# Excess noise of a laser mode that is not orthogonal to its neighbours

## Premises and conventions

A laser field is described by a complex envelope $\psi$ with the carrier factor $e^{-i\omega t}$ removed. The inner product $\langle p|q\rangle=\int p^*q$ runs over all coordinates and components of the field. The normalization is such that $\langle\psi|\psi\rangle$ is the number of photons.

1. In each time step $\tau$ the field is mapped linearly and receives noise from spontaneous emission,
$$\psi_{k+1}=B\,\psi_k+f_k. \tag{1}$$
The step is either one round trip or an infinitesimal time.

2. The noise is Gaussian with zero mean, independent from step to step, and random in phase. It is equally strong in every direction of function space: for any fixed functions $p$ and $q$,
$$\overline{\langle p|f_k\rangle\langle q|f_l\rangle^*}=D\,\delta_{kl}\,\langle p|q\rangle,\qquad \overline{\langle p|f_k\rangle\langle q|f_l\rangle}=0. \tag{2}$$
Thus $D$ is the mean number of photons added per step to any one normalized function.

3. One mode $u$ oscillates. The gain is saturated and the carrier is on resonance, so that $Bu=u$. This eigenvalue is simple and isolated. Every other mode is damped, and the field is $\psi\approx c\,u$ with a steady photon number $n$.

4. Saturation restores the modulus of $c$ without acting on its phase, and the noise received per step is small compared with the field.

## Projection on the adjoint mode

The operator $B$ need not commute with its adjoint $B^\dagger$, so its eigenfunctions need not be orthogonal. Let $v$ be the adjoint mode belonging to $u$,
$$B^\dagger v=v. \tag{3}$$
If $u_m$ is another eigenfunction, with $Bu_m=\lambda_m u_m$ and $\lambda_m\neq1$, then
$$\lambda_m\langle v|u_m\rangle=\langle v|Bu_m\rangle=\langle B^\dagger v|u_m\rangle=\langle v|u_m\rangle ,$$
which requires $\langle v|u_m\rangle=0$. The function $v$ is therefore orthogonal to all other modes, and it is $v$, not $u$, that extracts the amplitude of $u$:
$$c_k=\frac{\langle v|\psi_k\rangle}{\langle v|u\rangle}. \tag{4}$$
The denominator does not vanish, because the eigenvalue is simple and isolated.

Taking the inner product of (1) with $v$ and using (3) gives
$$c_{k+1}=c_k+\frac{\langle v|f_k\rangle}{\langle v|u\rangle}. \tag{5}$$
The mode $c\,u$ holds $|c|^2\langle u|u\rangle$ photons. The amplitude whose squared modulus is the photon number is therefore $b=c\sqrt{\langle u|u\rangle}$, and
$$b_{k+1}=b_k+\eta_k,\qquad \eta_k=\sqrt{\langle u|u\rangle}\,\frac{\langle v|f_k\rangle}{\langle v|u\rangle}. \tag{6}$$
Setting $p=q=v$ in (2) yields the noise strength
$$\overline{|\eta_k|^2}=K D,\qquad \boxed{K=\frac{\langle u|u\rangle\langle v|v\rangle}{|\langle v|u\rangle|^2}}. \tag{7}$$

This $K$ is the Petermann factor. It does not change when $u$ or $v$ is multiplied by a constant. The Cauchy–Schwarz inequality $|\langle v|u\rangle|^2\le\langle u|u\rangle\langle v|v\rangle$ gives $K\ge1$, with equality when $v$ is proportional to $u$. A normal operator, for which $BB^\dagger=B^\dagger B$, has $v\propto u$ and hence $K=1$.

A two-component field shows where the additional noise comes from. Take real $s$ and $0<q<1$ in
$$B=\begin{pmatrix}1&s\\0&q\end{pmatrix},\qquad u=\begin{pmatrix}1\\0\end{pmatrix},\qquad v=\begin{pmatrix}1\\ s/(1-q)\end{pmatrix}.$$
Equation (7) gives $K=1+s^2/(1-q)^2$. Directly, a unit of noise in the second component passes $s$ to the first component in the next step, then $sq$, then $sq^2$, and so on, in total $s/(1-q)$. A unit of noise in the first component stays there. The two contributions are independent, so their squares add to the same $K$. The excess is noise that starts outside $u$ and is carried into $u$ by the coupling.

## From noise to linewidth

Write $b=\sqrt n\,e^{i\phi}$. To first order in the noise, the phase changes in one step by
$$\delta\phi_k=\frac{\operatorname{Im}(e^{-i\phi_k}\eta_k)}{\sqrt n}.$$
The phase of $\eta_k$ is random, so half of $\overline{|\eta_k|^2}$ belongs to this quadrature:
$$\overline{\delta\phi_k^2}=\frac{KD}{2n}. \tag{8}$$
The steps are independent, so after a time $t=k\tau$ the phase change $\Delta\phi$ is Gaussian with variance $KDt/(2n\tau)$. A Gaussian variable of zero mean and variance $\sigma^2$ satisfies $\overline{e^{i\Delta\phi}}=e^{-\sigma^2/2}$. The field correlation is therefore
$$\overline{b^*(0)\,b(t)}=n\,e^{-\kappa|t|},\qquad \kappa=\frac{KD}{4n\tau}. \tag{9}$$
Since the phase changes little in one step, $t$ may be treated as continuous. The spectrum is the Fourier transform
$$\int_{-\infty}^{\infty}e^{-\kappa|t|}e^{i\Omega t}\,dt=\frac{2\kappa}{\kappa^2+\Omega^2},$$
where $\Omega$ is the angular frequency measured from the carrier. It falls to half its peak at $\Omega=\pm\kappa$. The full width at half maximum in ordinary frequency is
$$\Delta\nu=\frac{2\kappa}{2\pi}=\frac{K D}{4\pi n\tau}. \tag{10}$$
At fixed $D$, $n$ and $\tau$, non-orthogonality multiplies both the noise strength and the linewidth by $K$.

## Uniform Fabry–Perot laser

Let a medium of length $\ell$ with uniform amplitude gain $g$ per length fill the space between mirrors of amplitude reflectivities $r_1$ (at $z=0$) and $r_2$ (at $z=\ell$), both between 0 and 1. The field has a right-moving envelope $a_+$ and a left-moving envelope $a_-$, with group velocity $w$. Propagation phases are absorbed in the envelopes at resonance. In an infinitesimal step $B=e^{A\tau}$, where
$$A\begin{pmatrix}a_+\\a_-\end{pmatrix}=w\begin{pmatrix}-a_+'+g\,a_+\\ \;\;\,a_-'+g\,a_-\end{pmatrix},\qquad a_+(0)=r_1a_-(0),\quad a_-(\ell)=r_2a_+(\ell). \tag{11}$$
The noise is equally strong at all $z$ and in both directions, as (2) demands. Steady oscillation means $Au=0$, whose solution is
$$u=\begin{pmatrix}e^{gz}\\ r_1^{-1}e^{-gz}\end{pmatrix},\qquad r_1r_2\,e^{2g\ell}=1. \tag{12}$$
The second relation comes from the condition at $z=\ell$.

For the adjoint, integrate $\langle p|Aa\rangle$ by parts:
$$\langle p|Aa\rangle=\langle A^\dagger p|a\rangle+w\Big[-p_+^*a_++p_-^*a_-\Big]_0^\ell,\qquad A^\dagger p=w\begin{pmatrix}p_+'+g\,p_+\\-p_-'+g\,p_-\end{pmatrix}.$$
The boundary term vanishes for every allowed $a$ if $p_-(0)=r_1p_+(0)$ and $p_+(\ell)=r_2p_-(\ell)$. The solution of $A^\dagger v=0$ under these conditions is
$$v=\begin{pmatrix}e^{-gz}\\ r_1e^{gz}\end{pmatrix}. \tag{13}$$
Its condition at $z=\ell$ reads $e^{-g\ell}=r_1r_2e^{g\ell}$, which is (12) again.

The three inner products follow with $e^{2g\ell}=1/(r_1r_2)$:
$$\langle v|u\rangle=\int_0^\ell(1+1)\,dz=2\ell,$$
$$\langle u|u\rangle=\frac{e^{2g\ell}-1}{2g}+\frac{1-e^{-2g\ell}}{2g\,r_1^2}=\frac{(1-r_1r_2)(r_1+r_2)}{2g\,r_1^2r_2},$$
$$\langle v|v\rangle=\frac{1-e^{-2g\ell}}{2g}+\frac{r_1^2(e^{2g\ell}-1)}{2g}=\frac{(1-r_1r_2)(r_1+r_2)}{2g\,r_2}.$$
Inserting them in (7) and replacing $2g\ell$ by $-\ln(r_1r_2)$ gives
$$\boxed{K=\left[\frac{(r_1+r_2)(1-r_1r_2)}{2r_1r_2\ln(r_1r_2)}\right]^2}. \tag{14}$$
For $r_1=r_2=r$ the bracket is $(1-r^2)/(2r\ln r)$. It tends to $-1$ as $r\to1$, so $K\to1$ for a closed resonator.

The Petermann factor stays close to 1 for highly reflecting mirrors and rises ever more steeply as the reflectivity falls. The curve shows $K$ from (14) against the common amplitude reflectivity $r$, with $r_1=r_2=r$; the horizontal line marks the value for orthogonal modes.

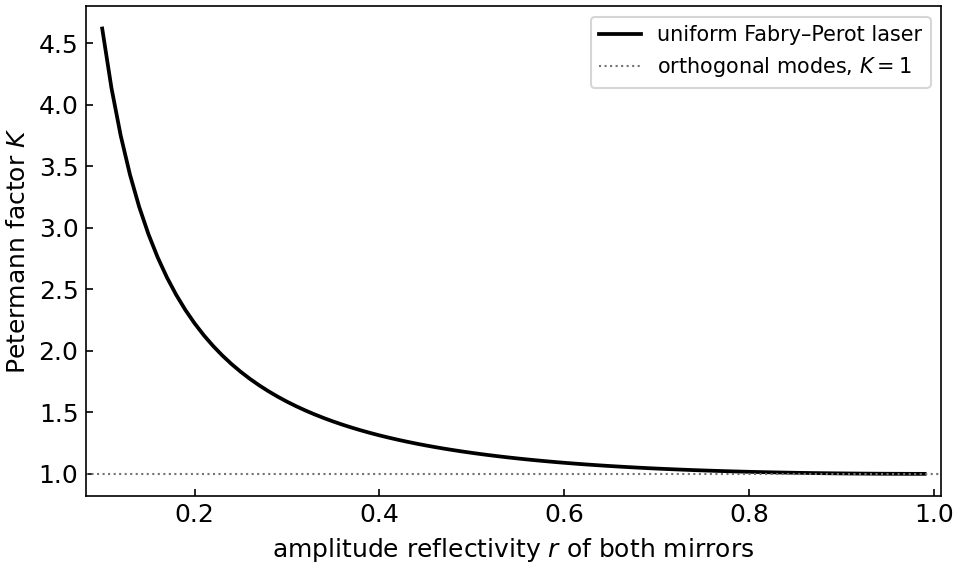

## Hard-edged unstable resonator

The same formula (7) applies to lateral modes. Consider a model semiconductor laser in which a slab waveguide confines the light vertically, leaving one lateral coordinate $x$. A flat mirror stands at one end. At distance $L$ from it stands a convex mirror of radius $R$ that reflects for $|x|<a$; light arriving outside this strip leaves the resonator. Both mirrors reflect without loss. A thin amplifier with photon-number gain $G$ per round trip, uniform in $x$, lies against the convex mirror and covers the same strip. The rest of the guide is transparent, and propagation is paraxial.

Place the reference plane at the convex mirror and assign half of its curvature to each side. Acting on displacement and slope, the round-trip ray matrix is
$$\begin{pmatrix}1&0\\1/R&1\end{pmatrix}\begin{pmatrix}1&2L\\0&1\end{pmatrix}\begin{pmatrix}1&0\\1/R&1\end{pmatrix}=\begin{pmatrix}m&2L\\(m^2-1)/(2L)&m\end{pmatrix},\qquad m=1+\frac{2L}{R}. \tag{15}$$
Its determinant is 1, so its eigenvalues are $M$ and $1/M$ with $M+1/M=2m$. The larger one, $M$, is the magnification. For $M=2$ one has $m=5/4$ and $R=8L$.

Let $\lambda$ be the wavelength in the guide. The one-dimensional Fresnel kernel for the distance $2L$ is $(2iL\lambda)^{-1/2}\exp[i\pi(x-y)^2/(2L\lambda)]$. Each half of the convex mirror contributes a phase factor, $\exp[i\pi x^2/(\lambda R)]$ or $\exp[i\pi y^2/(\lambda R)]$. With $x=aX$ and $y=aY$, the passive round trip is
$$(T\psi)(X)=\int_{-1}^{1}T(X,Y)\psi(Y)\,dY,$$
$$T(X,Y)=\sqrt{\frac{N}{i}}\;e^{i\pi N[m(X^2+Y^2)-2XY]},\qquad N=\frac{a^2}{2L\lambda}. \tag{16}$$
If $Tu=\gamma u$, a fraction $|\gamma|^2$ of the photons survives a passive round trip. Steady oscillation requires $G|\gamma|^2=1$, and $B$ equals $\sqrt G\,T$ up to the constant phase that resonance removes.

The kernel is symmetric, $T(X,Y)=T(Y,X)$, so $T^\dagger$ has the kernel $T(X,Y)^*$. Complex conjugation of $Tu=\gamma u$ gives $T^\dagger u^*=\gamma^*u^*$. Hence $v=u^*$ and
$$K=\frac{\left(\int_{-1}^{1}|u|^2dX\right)^2}{\left|\int_{-1}^{1}u^2\,dX\right|^2}. \tag{17}$$
A mode with a curved wavefront has a complex $u^2$, whose partial cancellation in the denominator raises $K$.

For the linewidth, let the amplifier add $D=n_{\rm sp}(G-1)$ photons per round trip to each normalized function, where $n_{\rm sp}$ is the inversion factor. With $n$ photons just after amplification, $n(1-|\gamma|^2)$ escape past the mirror edges per round trip. The output power is then $P=h\nu\,n(1-|\gamma|^2)/\tau$. Eliminating $n$ and $G$ from (10) yields
$$\Delta\nu=K\,\frac{n_{\rm sp}\,h\nu\,(1-|\gamma|^2)^2}{4\pi P\tau^2|\gamma|^2}. \tag{18}$$

## Numerical illustration

Take $M=2$ and the following assumed parameters of the model laser: vacuum wavelength 990 nm, refractive index 3.3 without dispersion, length $L=$ 1 mm, half-width $a=$ 15 µm, inversion factor $n_{\rm sp}=$ 2 and output power $P=$ 10 mW. Then $R=$ 8.00 mm, $\lambda=$ 300 nm, $N=$ 0.375 and $\tau=2Ln_r/c=$ 22.0 ps, where $n_r$ is the refractive index.

Replace the integral in (16) by the midpoint rule with 100 equal intervals. This turns $T$ into a symmetric matrix. Applying its power $T^{128}$ to the start vector $1+X$, which has even and odd parts, isolates the eigenvector with the largest $|\gamma|$. That mode needs the least gain and is the one that oscillates. The result is

| Quantity | Value |
|---|---|
| Surviving fraction $\lvert\gamma\rvert^2$ | 0.683 |
| Required gain $G$ | 1.46 |
| Petermann factor $K$ | 1.22 |
| Linewidth from (18) with $K$ set to 1 | 970 Hz |
| Linewidth $\Delta\nu$ | 1190 Hz |

Halving the number of intervals changes $K$ by less than one part in a hundred. The noise per round trip relative to the stored photons, $KD/n$, is 3.3 × 10⁻⁷, in accord with the fourth premise. In this model resonator the non-orthogonality of the lateral modes multiplies the linewidth by $K=$ 1.22.